\section*{Counting coherent cycles of a nanobeam from its own readings}

A doubly clamped beam of stressed silicon nitride sits on a plate whose thermometer reads 4 K. One flexural mode of the beam exchanges phonons with a bath. Two numbers are unknown: the rate at which the mode loses energy, and the temperature of the bath that the mode feels. You will infer both, and from them the number of cycles the mode completes before heat disturbs it. Frequency and damping come from readings, so no value of the stress enters.

\subsection*{Conventions and premises}

The frequency $f$ counts cycles per second, and $\omega=2\pi f$. The energy decay rate is $\Gamma$, and $Q=\omega/\Gamma$. The bath temperature is $T_b$. The symbol $\sigma_x$ is the standard error of $x$, and $r_x=\sigma_x/x$ is its relative standard error. Errors are carried through to first order.

The mode is a harmonic oscillator with $\Gamma\ll\omega$, weakly coupled to a bath without memory, and $k_BT_b\gg hf$. Its frequency does not fluctuate. Drive, feedback and readout exert no force during the free evolution. Both $\Gamma$ and $T_b$ are constant and equal in the two experiments.

\subsection*{The data}

The readings were made for this exercise and rounded as data are. The frequency is 1.5 MHz with a standard error of 0.1 kHz.

\emph{Ringdown.} A drive sets the mode in motion and stops at $t=0$. The reading $A$ is the magnitude of the mean complex amplitude over repeated runs, in arbitrary units. Each reading has an independent relative standard error of 1 per cent.

\begin{center}
\begin{tabular}{lccccc}
$t$ (s) & 0 & 10 & 20 & 30 & 40 \\
$A$ & 100.8 & 66.9 & 45.9 & 30.6 & 20.9
\end{tabular}
\end{center}

\emph{Reheating.} Feedback cools the mode to a few phonons and stops at $t=0$. The reading $\bar n$ is the mean phonon number after a delay. Each value has an independent standard error of 0.3. In addition, the phonon scale has a common relative standard error $r_c$ of 2 per cent.

\begin{center}
\begin{tabular}{lccccc}
$t$ (ms) & 0 & 0.5 & 1.0 & 1.5 & 2.0 \\
$\bar n$ & 1.7 & 4.2 & 7.8 & 10.2 & 13.6
\end{tabular}
\end{center}

\subsection*{Step 1: what does the bath do to the ground state?}

\textbf{Predict.} The energy decays at the rate $\Gamma$. Does the ground state also last for a time $1/\Gamma$?

Write down the bath's transition rates between phonon numbers:
\begin{equation}
W_{n\to n+1}=\Gamma n_{\rm th}(n+1),\qquad
W_{n\to n-1}=\Gamma (n_{\rm th}+1)n,\qquad
n_{\rm th}=\frac{1}{e^{hf/k_BT_b}-1}.
\end{equation}
Averaging the gain minus the loss over the distribution of $n$ gives
\begin{equation}
\frac{d\bar n}{dt}=\Gamma n_{\rm th}(\bar n+1)-\Gamma(n_{\rm th}+1)\bar n
=\Gamma(n_{\rm th}-\bar n).
\label{eq:rate}
\end{equation}
For $n=0$ the downward rate vanishes and the upward rate is $\gamma=\Gamma n_{\rm th}$. The first phonon therefore arrives after a mean waiting time $\tau=1/\gamma$, which is shorter than $1/\Gamma$ by the factor $n_{\rm th}$. For $k_BT_b\gg hf$ we may put $n_{\rm th}=k_BT_b/(hf)$, so that
\begin{equation}
\gamma=\frac{2\pi f}{Q}\,\frac{k_BT_b}{hf}=\frac{k_BT_b}{\hbar Q},
\qquad
N=f\tau=\frac{\hbar Qf}{k_BT_b}.
\label{eq:N}
\end{equation}
Here $\tau$ serves as the thermal coherence time, and $N$ is the number of cycles within it.

\textbf{Predict.} Is the condition $\gamma<\omega$ the same as $N>1$?

It is weaker. Inserting $\gamma$ gives
\begin{equation}
\frac{k_BT_b}{\hbar Q}<2\pi f
\quad\Longleftrightarrow\quad
Qf>\frac{k_BT_b}{h}
\quad\Longleftrightarrow\quad
N>\frac{1}{2\pi}.
\label{eq:crit}
\end{equation}
One full cycle, $N\ge 1$, requires $Qf\ge 2\pi k_BT_b/h$.

\subsection*{Step 2: damping from the ringdown}

Both tables have five equally spaced times $t_k=k\Delta$, with $k=0,\dots,4$. Fit $y_k=a+b(k-2)\Delta$ by least squares with equal weights. Setting the derivatives of the squared deviations with respect to $a$ and $b$ to zero gives $a=\bar y$, the mean of the $y_k$, and
\begin{equation}
b=\frac{-2y_0-y_1+y_3+2y_4}{10\,\Delta},
\qquad
\sigma_b=\frac{\sigma_y}{\sqrt{10}\,\Delta}.
\label{eq:fit}
\end{equation}
The error follows from adding the squares of the independent contributions: $(4+1+1+4)\sigma_y^2/(10\Delta)^2=\sigma_y^2/(10\Delta^2)$.

\textbf{Predict.} With $y=\ln A$, is the slope $-\Gamma$ or $-\Gamma/2$?

Energy is proportional to the square of the amplitude, so $A\propto e^{-\Gamma t/2}$. Hence $\Gamma=-2b$ and $\sigma_\Gamma=2\sigma_b$, with $\sigma_y=\sigma_A/A$. The table gives $\Gamma=$ 0.0786 per second, with a relative error $r_\Gamma$ of 0.80 per cent. From $Q=2\pi f/\Gamma$ and $r_Q^2=r_f^2+r_\Gamma^2$ the quality factor is 1.20 × 10⁸, with a relative error of 0.80 per cent.

\subsection*{Step 3: heating rate from the first milliseconds}

Equation (\ref{eq:rate}) with $\bar n(0)=n_0$ has the solution
\begin{equation}
\bar n(t)=n_{\rm th}-(n_{\rm th}-n_0)e^{-\Gamma t}
=n_0+\Gamma(n_{\rm th}-n_0)\left(t-\frac{\Gamma t^2}{2}+\dots\right).
\end{equation}

\textbf{Predict.} A straight line is fitted to a curve that bends down. Is the fitted slope $s$ above or below $\gamma$?

Apply the slope formula in (\ref{eq:fit}) to $t^2$. The result is $(-1+9+32)\Delta/10=4\Delta=D$, the longest delay. To first order in $\Gamma D$,
\begin{equation}
s=\gamma\left(1-\frac{n_0}{n_{\rm th}}\right)\left(1-\frac{\Gamma D}{2}\right),
\label{eq:bias}
\end{equation}
so $s$ lies below $\gamma$. Take $\gamma=s$ for now and check the shift afterwards. The fit gives $\gamma=$ 5.96 per millisecond and $n_0=$ 1.54.

A wrong phonon scale multiplies every $\bar n$, and hence $s$, by the same factor. The scale error is independent of the scatter, so
\begin{equation}
r_\gamma^2=\left(\frac{\sigma_s}{s}\right)^2+r_c^2 .
\end{equation}
The scatter contributes 3.2 per cent, and the total is 3.8 per cent.

Now the check. The ratio $\gamma/\Gamma$ gives $n_{\rm th}=$ 7.58 × 10⁴. The two relative shifts in (\ref{eq:bias}) add up to 0.0099 per cent, less than a hundredth of the scatter's contribution. Setting $\gamma=s$ is justified for these data.

Do straight lines describe the readings? Form
\begin{equation}
\chi^2=\sum_{k=0}^{4}\frac{[y_k-\bar y-b(k-2)\Delta]^2}{\sigma_y^2}.
\end{equation}
Five readings minus two fitted parameters leave an expected value of 3, with a standard deviation of $\sqrt6$ for Gaussian errors. The ringdown gives 2.55 and the reheating 3.51, both within one standard deviation of 3.

\subsection*{Step 4: the temperature the mode feels}

\textbf{Predict.} The plate is at 4 K. Must the inferred bath temperature agree?

Nothing in the inference has used the plate. Solving (\ref{eq:N}) for the temperature gives
\begin{equation}
T_b=\frac{\hbar Q\gamma}{k_B}=\frac{hf\gamma}{k_B\Gamma},
\qquad
r_T^2=r_f^2+r_\gamma^2+r_\Gamma^2 .
\label{eq:T}
\end{equation}
The second relation holds because $f$, $\gamma$ and $\Gamma$ have independent errors and each enters with power $+1$ or $-1$. The result is $T_b=$ 5.46 K with a standard error of 0.21 K.

The replacement of $n_{\rm th}$ by $k_BT_b/(hf)$ can be checked too. Inverting the Bose function gives
\begin{equation}
\frac{k_BT_b}{hf}=\frac{1}{\ln(1+1/n_{\rm th})}=n_{\rm th}+\frac12+\dots,
\end{equation}
a relative shift of $1/(2n_{\rm th})$, here 6.6 × 10⁻⁴ per cent.

With the plate reading taken as free of error, the inferred temperature lies 7.0 standard errors above it. Within the premises, the mode's bath is warmer than the plate. The two experiments do not identify the source of the extra heat.

\subsection*{Step 5: the number of coherent cycles}

\textbf{Predict.} You have $Q$ and $T_b$, each with an error. Should you insert both in $N=\hbar Qf/(k_BT_b)$ and add their relative errors in squares?

No, because $T_b$ was computed from $Q$, and the two errors are correlated. Insert (\ref{eq:T}) first:
\begin{equation}
N=\frac{\hbar Qf}{k_B}\,\frac{k_B}{\hbar Q\gamma}=\frac{f}{\gamma},
\qquad
r_N^2=r_f^2+r_\gamma^2 .
\end{equation}
The damping cancels, and with it the ringdown's error. The coherence time is $\tau=$ 0.168 ms, and $N=$ 252 with a standard error of 9.5. The relative error is 3.76 per cent. Treating $Q$ and $T_b$ as independent would have given 3.93 per cent, which is too large.

Had you used the plate temperature in place of $T_b$, you would have found $N=$ 344, too large by the factor $T_b/T_{\rm plate}=$ 1.37.

The criterion (\ref{eq:crit}) compares $Qf=$ 1.80 × 10¹⁴ Hz with $k_BT_b/h=$ 1.14 × 10¹¹ Hz. Their ratio is $2\pi N=$ 1580. The mode meets both the condition $\gamma<\omega$ and the stricter condition $N\ge1$.

\subsection*{Step 6: would longer delays help?}

\textbf{Predict.} Keep five equally spaced delays and the same error $\sigma_n$ per reading, but stretch the longest delay $D$. What improves, and what gets worse?

With $\Delta=D/4$, the scatter's contribution falls as $1/D$, while the curvature shift grows as $D$. They are equal when
\begin{equation}
\frac{4\sigma_n}{\sqrt{10}\,\gamma D}=\frac{\Gamma D}{2}
\quad\Longrightarrow\quad
D=\sqrt{\frac{8\sigma_n}{\sqrt{10}\,\gamma\Gamma}} .
\end{equation}
For the inferred rates this is 40.3 ms, where each contribution is 0.16 per cent. The scale error $r_c$ of 2 per cent does not depend on $D$ and is then the larger one. Since $r_N\ge r_c$, a sharper value of $N$ than that requires a better phonon calibration.

Step 6 is illustrated by plotting the scatter's contribution and the first-order curvature shift against the longest delay $D$, for five readings with $\sigma_n=$ 0.3 and with $\gamma$ and $\Gamma$ fixed at their inferred values. The falling and rising lines cross far to the right of the delay used, 2.0 ms, and well below the horizontal line of the scale error. From $D=$ 3.2 ms to 510 ms the scale error is the largest of the three.

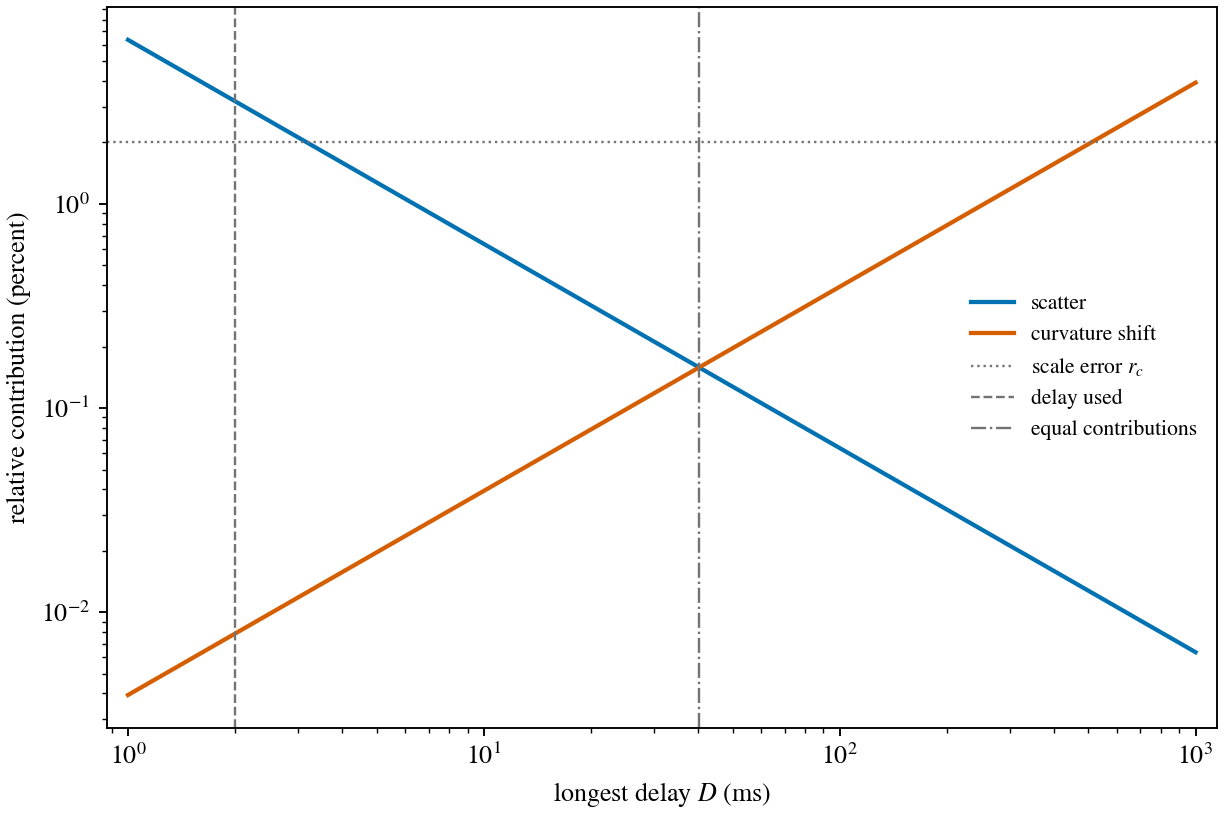

